## Question: How far is my inductive coil from its coupling limit, and why?

A coil sits behind a thick alumina window. Its unloaded quality factor is $Q=$ 250 ± 5, and its coupling coefficient to the plasma is $k=$ 0.15 ± 0.002. The drive frequency is 13.56 MHz. These numbers and the readings below are made up for the exercise and rounded as data would be.

- Without plasma, the coil's series reactance is 100 Ω, which I take as exact.
- With plasma, its series resistance **rises** by $\Delta R=$ 0.71 Ω.
- With plasma, its series reactance **falls** by $D=$ 1.47 Ω.

Both changes have a standard error of 0.01 Ω, rounding included, and all errors are independent. Can I get the plasma's resistance relative to its inductive reactance, and the electron collision frequency? How does my efficiency compare with the best that this $k$ and $Q$ permit?

## Answer

Yes. The two changes fix two plasma parameters, and the inversion has a closed form.

### Model

Treat the plasma as a one-turn loop of fixed shape carrying a uniform current density, with geometric inductance $L_2$. Let $k=M/\sqrt{L_1L_2}$, and use phasor amplitudes with time factor $e^{+i\omega t}$. Assume that there is no capacitive coupling and that the plasma leaves the coil's own $R_1$ and $L_1$ unchanged. Any window loss is then part of $R_1=\omega L_1/Q$.

For electrons of density $n$ and constant collision frequency $\nu$, $m(\nu+i\omega)v=-eE$. The loop's material impedance is therefore $R_p(1+i\omega/\nu)$, with $R_p\propto\nu/n$. The imaginary part is electron inertia. Define

$$x=\frac{R_p}{\omega L_2},\qquad s=\frac{\omega}{\nu},\qquad y=1+sx,\qquad K=k^2\omega L_1 .$$

The loop equation is

$$i\omega M I_1+\omega L_2(x+iy)I_2=0 .$$

Eliminating $I_2$ from the coil equation adds $\omega^2M^2/[\omega L_2(x+iy)]$ to the coil impedance, so

$$\Delta R-iD=\frac{K}{x+iy}.$$

### The limit

The plasma receives $\tfrac12|I_2|^2R_p=\tfrac12|I_1|^2\Delta R$, and the coil dissipates $\tfrac12|I_1|^2R_1$. With $r=\Delta R/K$,

$$\eta=\frac{\Delta R}{R_1+\Delta R}=\frac{k^2Q\,r}{1+k^2Q\,r},\qquad \frac1r=x(1+s^2)+\frac1x+2s .$$

The inequality of arithmetic and geometric means gives

$$\frac1r\ge 2\sqrt{1+s^2}+2s\ge2 .$$

Since $\eta$ increases with $r$,

$$\boxed{\eta\le B=\frac{k^2Q}{2+k^2Q}}$$

Equality requires $s=0$ and $x=1$: no electron inertia, and $R_p=\omega L_2$.

### Inverting your readings

Taking the reciprocal of the complex impedance change gives

$$x=\frac{K\,\Delta R}{\Delta R^2+D^2},\qquad y=\frac{K\,D}{\Delta R^2+D^2},\qquad s=\frac{y-1}{x}=\frac{D}{\Delta R}-\frac1x .$$

Here $K=$ 2.25 Ω, and the results are

| Quantity | Value | Standard error |
|---|---:|---:|
| $R_p/(\omega L_2)=x$ | 0.599 | 0.018 |
| $\omega/\nu=s$ | 0.402 | 0.047 |
| Efficiency $\eta$ | 0.640 | 0.006 |
| Limit $B$ | 0.738 | 0.006 |

The collision frequency is $\nu=\omega/s=$ 2.12 × 10⁸ s$^{-1}$, with a relative standard error of 12 %. The readings give $R_p$ relative to $\omega L_2$; a value in ohms would also require $L_2$.

### How the errors carry through

All errors here are propagated to first order. Write $z=x+iy$ and $w=\Delta R-iD$. Then $z=K/w$, so at fixed $K$

$$\delta z=-\frac{z^2}{K}\,\delta w .$$

This rotates and scales the error. Equal, independent errors $\sigma$ in $\Delta R$ and $D$ therefore become equal, uncorrelated errors in $x$ and $y$:

$$\sigma_z=\frac{x^2+y^2}{K}\,\sigma .$$

From $\delta s=(\delta y-s\,\delta x)/x$, their contribution to $s$ is $\sigma_z\sqrt{1+s^2}/x$.

An error in $k$ changes $K$ by the fraction $2\delta k/k$. It gives $\delta x=2x\,\delta k/k$ and $\delta s=(2/x)\,\delta k/k$. Hence

$$\sigma_x^2=\sigma_z^2+\left(\frac{2x\sigma_k}{k}\right)^2,\qquad
\sigma_s^2=\frac{(1+s^2)\sigma_z^2+(2\sigma_k/k)^2}{x^2}.$$

For $s$, the readings contribute 0.015 and the coupling coefficient 0.044. A better value of $k$ is thus the more useful improvement.

The efficiency itself does not need $k$:

$$\delta\eta=\eta(1-\eta)\left(\frac{\delta\Delta R}{\Delta R}+\frac{\delta Q}{Q}\right),\qquad
\delta B=B(1-B)\left(\frac{2\delta k}{k}+\frac{\delta Q}{Q}\right).$$

Both contain the same $\delta Q$, so subtract these expressions before squaring. The gap is $B-\eta=$ 0.098 ± 0.006.

### Why you are below the limit

Keep $\nu$ and the loop's shape fixed, and vary $n$. The best resistance is then $x=1/\sqrt{1+s^2}=$ 0.928, which means multiplying the density by 0.65. The efficiency would rise to 0.655, a gain of 0.016. The remaining 0.082 of the gap is due to electron inertia, which is the larger part.

Your plasma, with $s=$ 0.402, is compared here with one without electron inertia, $s=0$, by plotting $\eta$ against $x$ at fixed $k=$ 0.15 and $Q=$ 250. The curve without inertia touches the limit $B$ at $x=1$, while the curve for your $s$ stays below it at every $x$. Your $x$ lies close to the flat top of the lower curve, so changing the density alone gains little.

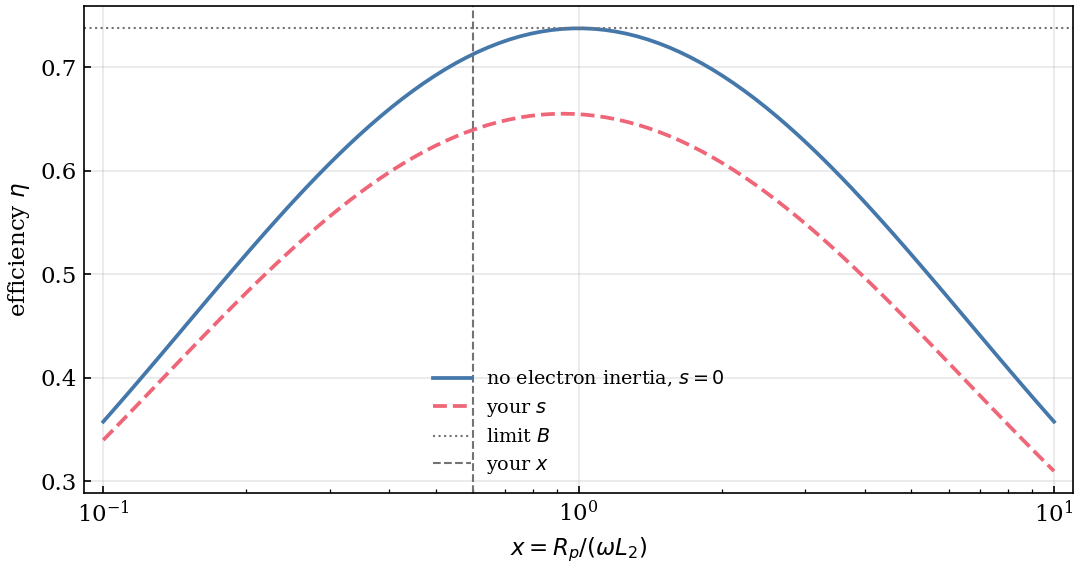

